\section*{Steady particle level in a mixed room with recirculation}

\subsection*{1. Quantities and premises}

One narrow size class of airborne particles is followed. All concentrations are numbers of particles per volume of air. The symbols are:

\begin{itemize}
\item $V$: air volume of the room; $C$: particle concentration in it.
\item $G$: number of particles released into the room air per unit time.
\item $Q$: supply flow, a volume per unit time.
\item $m$: fraction of the supply flow drawn from outside, $0<m\le 1$.
\item $C_o$: concentration in the outside air.
\item $P_0$: penetration of the make-up prefilter, $0\le P_0\le 1$.
\item $P$: penetration of the final filter, $0\le P<1$.
\end{itemize}

Penetration means the downstream concentration divided by the upstream concentration. The air path is: outside air, prefilter, mixing with return air, final filter, room. The premises are:

\begin{enumerate}
\item The room is well mixed. Its air, and the air leaving it, have the same concentration $C$.
\item Air density is the same everywhere, so volume flows balance like mass flows.
\item $G$, $Q$, $m$, $C_o$, $P$ and $P_0$ are constant in time.
\item Particles do not deposit on room or duct surfaces, coagulate, or change size. Filters release none.
\item No air bypasses a filter, and no unfiltered air enters the room.
\item Transit through ducts and filters takes no time.
\end{enumerate}

Premise 6 enters the transient. In a steady state a constant delay changes no concentration, because the delayed and the present values are equal.

\subsection*{2. Air flows}

The room volume and the air density are constant. Hence the flow leaving the room equals the supply flow $Q$. The outside intake is $mQ$. The same flow must leave the system as exhaust, or the amount of air inside would change. The recirculated flow is the remainder:
\begin{equation}
Q_r=Q-mQ=(1-m)Q .
\label{eq:flows}
\end{equation}

\subsection*{3. Concentration along the air path}

\textbf{Prefilter.} By the definition of penetration, make-up air leaves the prefilter at concentration $P_0C_o$.

\textbf{Mixing point.} Two streams meet. Return air carries $(1-m)QC$ particles per unit time, and make-up air carries $mQP_0C_o$. Their joint flow is $Q$. Dividing the total particle rate by this flow gives
\begin{equation}
C_{\mathrm{mix}}=(1-m)C+mP_0C_o .
\label{eq:mix}
\end{equation}

\textbf{Final filter.} Both streams pass it, so its penetration multiplies both terms:
\begin{equation}
C_s=P\,C_{\mathrm{mix}}=P(1-m)C+mPP_0C_o .
\label{eq:supply}
\end{equation}
Here $C_s$ is the supply concentration. Outside particles carry the factor $PP_0$ because they cross two filters in series. Recirculated particles carry the factor $P$.

\subsection*{4. Room balance}

The number of particles in the room is $VC$. It grows by release at rate $G$ and by supply at rate $QC_s$. It falls by removal with the leaving air at rate $QC$. Therefore
\begin{equation}
V\frac{dC}{dt}=G+QC_s-QC .
\label{eq:balance}
\end{equation}
Insert (\ref{eq:supply}) and collect the terms in $C$:
\begin{equation}
V\frac{dC}{dt}=G+mPP_0QC_o-Q\,[1-P(1-m)]\,C .
\label{eq:ode}
\end{equation}
Define the dimensionless bracket
\begin{equation}
D=1-P(1-m).
\label{eq:D}
\end{equation}
Since $0\le 1-m<1$ and $0\le P<1$, the product $P(1-m)$ lies below 1. Thus $D>0$, and division by $D$ is allowed.

\subsection*{5. Steady level}

In the steady state $dC/dt=0$. Equation (\ref{eq:ode}) is then linear in $C$ with the nonzero coefficient $QD$, so it has one solution:
\begin{equation}
C_\infty=\frac{G+mPP_0QC_o}{Q\,[1-P(1-m)]} .
\label{eq:result}
\end{equation}
This is the steady particle level. Both terms of the numerator are particle rates. The denominator is a volume flow, so the quotient is a concentration.

The steady form of (\ref{eq:balance}) gives a second reading:
\begin{equation}
C_\infty=\frac{G}{Q}+C_s .
\label{eq:rise}
\end{equation}
The room stands above its supply air by $G/Q$, whatever the filters are.

\subsection*{6. Approach to the steady level}

Subtract the steady equation from (\ref{eq:ode}). The constant terms cancel, and the offset $C-C_\infty$ obeys
\begin{equation}
\frac{d}{dt}(C-C_\infty)=-\frac{C-C_\infty}{\tau},\qquad
\tau=\frac{V}{QD}.
\label{eq:tau}
\end{equation}
With initial concentration $C_i$, integration gives
\begin{equation}
C(t)=C_\infty+(C_i-C_\infty)\,e^{-t/\tau}.
\label{eq:transient}
\end{equation}
Because $\tau>0$, every initial level relaxes to $C_\infty$. The offset falls to a fraction $\varepsilon$ of its initial value after
\begin{equation}
t_\varepsilon=\tau\ln\frac{1}{\varepsilon}.
\label{eq:recovery}
\end{equation}

\subsection*{7. Second derivation: counting stays}

Read each penetration as the probability that a particle passes the filter, independent of its earlier passes. A particle leaving the room enters the return stream with probability $1-m$ and then passes the final filter with probability $P$. It therefore comes back with probability $r=P(1-m)$. The mean number of stays in the room, the first included, is
\begin{equation}
N=\sum_{k=0}^{\infty}r^k=\frac{1}{1-r}=\frac{1}{D}.
\label{eq:stays}
\end{equation}
The series converges because $0\le r<1$.

Particles enter the room for the first time at rate $G+mPP_0QC_o$. In a mixed room each particle leaves with probability $Q/V$ per unit time, so one stay lasts $V/Q$ on average. The mean number present is the first-entry rate, times the number of stays, times the duration of a stay:
\begin{equation}
VC_\infty=(G+mPP_0QC_o)\,\frac{1}{D}\,\frac{V}{Q}.
\label{eq:little}
\end{equation}
Division by $V$ returns (\ref{eq:result}). The denominator $D$ thus counts repeated visits.

The same argument gives the fate of particles released in the room. On each exit they are exhausted with probability $m$ or captured by the final filter with probability $(1-m)(1-P)$. Multiplication by $N$ gives
\begin{equation}
f_{\mathrm{exh}}=\frac{m}{D},\qquad
f_{\mathrm{cap}}=\frac{(1-m)(1-P)}{D}.
\label{eq:fates}
\end{equation}
Their sum is 1, since $m+(1-m)(1-P)=1-P(1-m)=D$.

\subsection*{8. Check by a balance around the whole system}

Draw the boundary downstream of the prefilter, around room, ducts and final filter. Particles appear at rate $G+mQP_0C_o$. They disappear with the exhaust and by capture in the final filter. In the steady state
\begin{equation}
G+mQP_0C_o=mQC_\infty+(1-P)QC_{\mathrm{mix}} .
\label{eq:global}
\end{equation}
To verify this, write the right side as $mQC_\infty+QC_{\mathrm{mix}}-QC_s$. By (\ref{eq:mix}) the first two terms add to $QC_\infty+mQP_0C_o$. By (\ref{eq:rise}), $QC_\infty-QC_s=G$. The left side follows.

\subsection*{9. Consequences}

\textbf{Final-filter penetration.} At fixed values of the other parameters,
\begin{equation}
\frac{\partial C_\infty}{\partial P}=
\frac{(1-m)G/Q+mP_0C_o}{D^2}\ge 0 .
\label{eq:dP}
\end{equation}
A larger penetration cannot lower the level. For $P=0$ the level is $G/Q$.

\textbf{Outside-air fraction.} At fixed $Q$, the quotient rule gives
\begin{equation}
\frac{\partial C_\infty}{\partial m}=
\frac{P\,[\,P_0C_o(1-P)-G/Q\,]}{D^2}.
\label{eq:dm}
\end{equation}
For $P>0$, more outside air raises the level if
\begin{equation}
P_0C_o>\frac{G}{Q(1-P)} .
\label{eq:criterion}
\end{equation}
The right side is the level that the formula gives for $m=0$, full recirculation. The comparison is between prefiltered outside air and that room air, both taken upstream of the final filter.

\textbf{Flow for a target, fixed fraction.} Set $C_\infty=C_*$ in (\ref{eq:result}), multiply by $QD$, and collect $Q$:
\begin{equation}
Q=\frac{G}{C_*D-mPP_0C_o}.
\label{eq:Qfraction}
\end{equation}
For $G>0$ a positive flow requires
\begin{equation}
C_*>C_{\mathrm{fl}}=\frac{mPP_0C_o}{D}.
\label{eq:floor}
\end{equation}
At fixed $m$, more supply flow also draws in more outside air. The outside contribution $C_{\mathrm{fl}}$ therefore does not fall with $Q$.

\textbf{Flow for a target, fixed intake.} Now hold the outside flow $q=mQ$ constant. Substituting $m=q/Q$ gives
\begin{equation}
C_\infty=\frac{G+PP_0qC_o}{Q(1-P)+Pq}.
\label{eq:fixedintake}
\end{equation}
Solving for the supply flow at the target level gives
\begin{equation}
Q=\frac{1}{1-P}\left[\frac{G+PP_0qC_o}{C_*}-Pq\right],
\qquad Q\ge q .
\label{eq:Qintake}
\end{equation}
Here both contributions to the level fall as $Q$ rises, because the numerator of (\ref{eq:fixedintake}) is constant.

\textbf{Several size classes.} Without coagulation or size change, each class $i$ obeys its own balance with its own $G_i$, $C_{o,i}$, $P_i$ and $P_{0,i}$. The total level is the sum of the class levels $C_{\infty,i}$.

\subsection*{10. What deposition and filter bypass would change}

\textbf{Deposition.} Replace premise 4 for the room surfaces by a loss rate $\kappa VC$ with constant $\kappa\ge0$. The steady balance becomes
\begin{equation}
G+mPP_0QC_o=(QD+\kappa V)\,C_\kappa .
\label{eq:depositionbalance}
\end{equation}
Dividing by $QD$ and using $\tau=V/(QD)$ gives
\begin{equation}
C_\kappa=\frac{C_\infty}{1+\kappa\tau}.
\label{eq:deposition}
\end{equation}
Under this loss law, neglecting deposition gives an upper bound on the level. The relative reduction is $\kappa\tau/(1+\kappa\tau)$, which is at most $\kappa\tau$.

\textbf{Bypass of the final filter.} Let a fraction $\ell$ of the mixed stream, $0\le\ell<1$, pass around the filter and rejoin the filtered air. The joint stream has concentration $[(1-\ell)P+\ell]\,C_{\mathrm{mix}}$. Hence (\ref{eq:result}) keeps its form with
\begin{equation}
P\;\rightarrow\;P_{\mathrm{eff}}=P+\ell(1-P).
\label{eq:bypass}
\end{equation}
Since $P_{\mathrm{eff}}\ge P$, equation (\ref{eq:dP}) shows that bypass cannot lower the level.

\subsection*{11. Illustration: a ballroom bay}

A model ballroom bay has HEPA filters in its recirculation path and takes 5 percent of its supply from outside. It is treated as one mixed room under the premises of section 1. The table states which data are given and which are assumed.

\begin{center}
\begin{tabular}{llll}
\hline
Quantity & Value & Unit & Status\\
\hline
Outside-air fraction $m$ & 5 & percent & given\\
Room volume $V$ & 600 & m$^3$ & assumed\\
Supply flow $Q$ & 10 & m$^3$/s & assumed\\
Particle release $G$ & 10⁴ & 1/s & assumed\\
Outside level $C_o$ & 10⁸ & 1/m$^3$ & assumed\\
Prefilter penetration $P_0$ & 0.2 & none & assumed\\
Final-filter penetration $P$ & 3 × 10⁻⁴ & none & assumed\\
Target level $C_*$ & 1000 & 1/m$^3$ & given\\
\hline
\end{tabular}
\end{center}

\textbf{Steady level.} The release term $G/Q$ is 1000 per cubic metre. The outside term $mPP_0C_o$ is 300 per cubic metre. Their sum, divided by $D=$ 0.999715, gives
\begin{equation}
C_\infty=\frac{G/Q+mPP_0C_o}{D},
\label{eq:numeric}
\end{equation}
which equals 1300.4 per cubic metre. Outside air accounts for 23.1 percent of this level.

\textbf{Supply air.} The mixed stream reaches the final filter at 1.001 × 10⁶ per cubic metre and leaves it at 300.4 per cubic metre. Adding $G/Q$ to the latter recovers $C_\infty$, as (\ref{eq:rise}) requires.

\textbf{Fate of released particles.} The exhaust removes 5.00 percent of the particles released in the bay. The final filter captures the other 95.0 percent.

\textbf{Recovery.} The time constant is 60.0 s. An offset from the steady level falls to one hundredth of its initial value in 276 s.

\textbf{More outside air.} The prefiltered outside level $P_0C_o$ is 2.0 × 10⁷ per cubic metre and satisfies (\ref{eq:criterion}). Doubling $m$ to 10 percent at the same $Q$ therefore raises the level, to 1600.4 per cubic metre.

\textbf{Reaching the target.} The target exceeds the outside contribution $C_{\mathrm{fl}}$ of 300.1 per cubic metre, so it can be reached at the original outside-air fraction. Equation (\ref{eq:Qfraction}) then asks for a supply flow of 14.29 m$^3$/s. If the outside intake instead stays at its original 0.50 m$^3$/s, equation (\ref{eq:Qintake}) asks for 13.00 m$^3$/s. The second flow is smaller because the added supply consists of recirculated air. These levels and flows are results for the model bay with its assumed parameters.

How much does a larger supply flow lower the steady level if the outside air grows with it, and how much if the intake stays constant? The figure shows $C_\infty$ against $Q$ for a fixed fraction $m$ of 5 percent and for a fixed intake $q$ of 0.50 m$^3$/s, with $G$, $C_o$, $P_0$ and $P$ as in the table. The curves cross at the original flow of 10 m$^3$/s; beyond it the fixed-intake curve lies lower and reaches the target first, while the fixed-fraction curve stays above $C_{\mathrm{fl}}$.

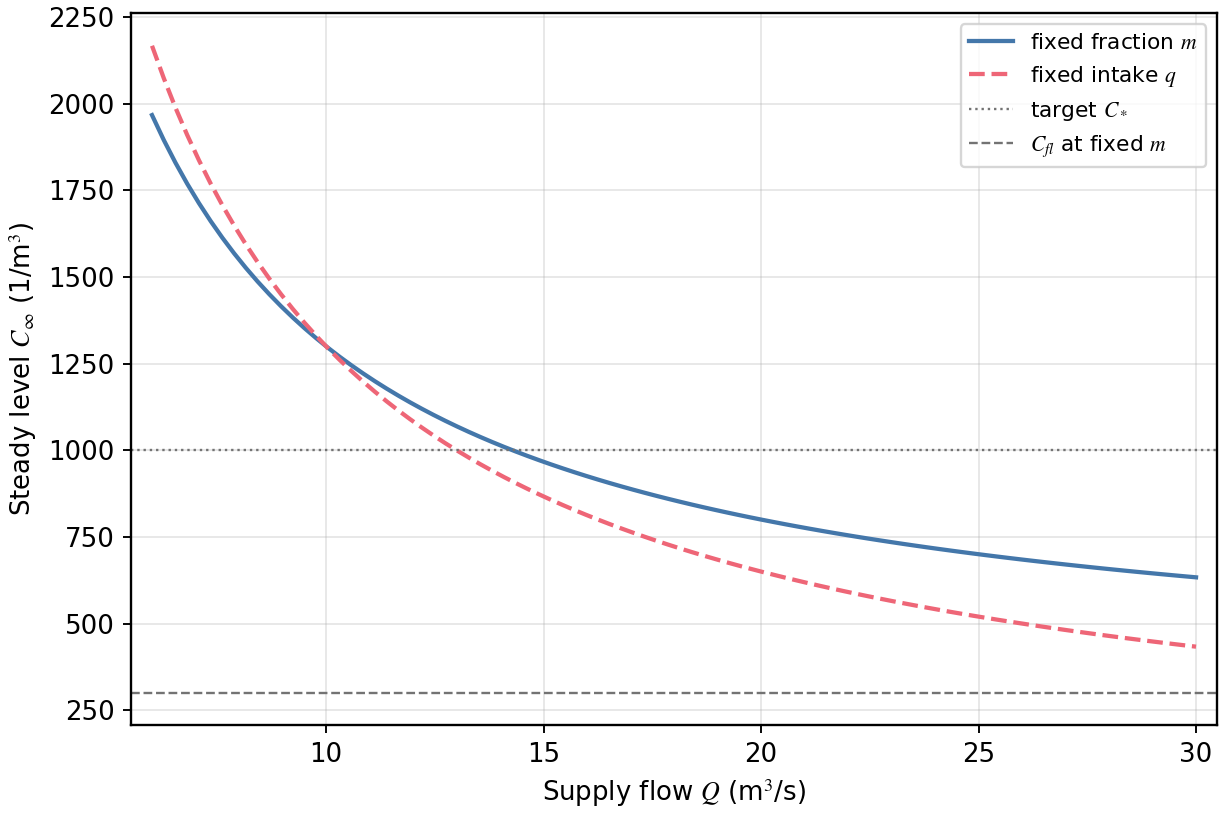

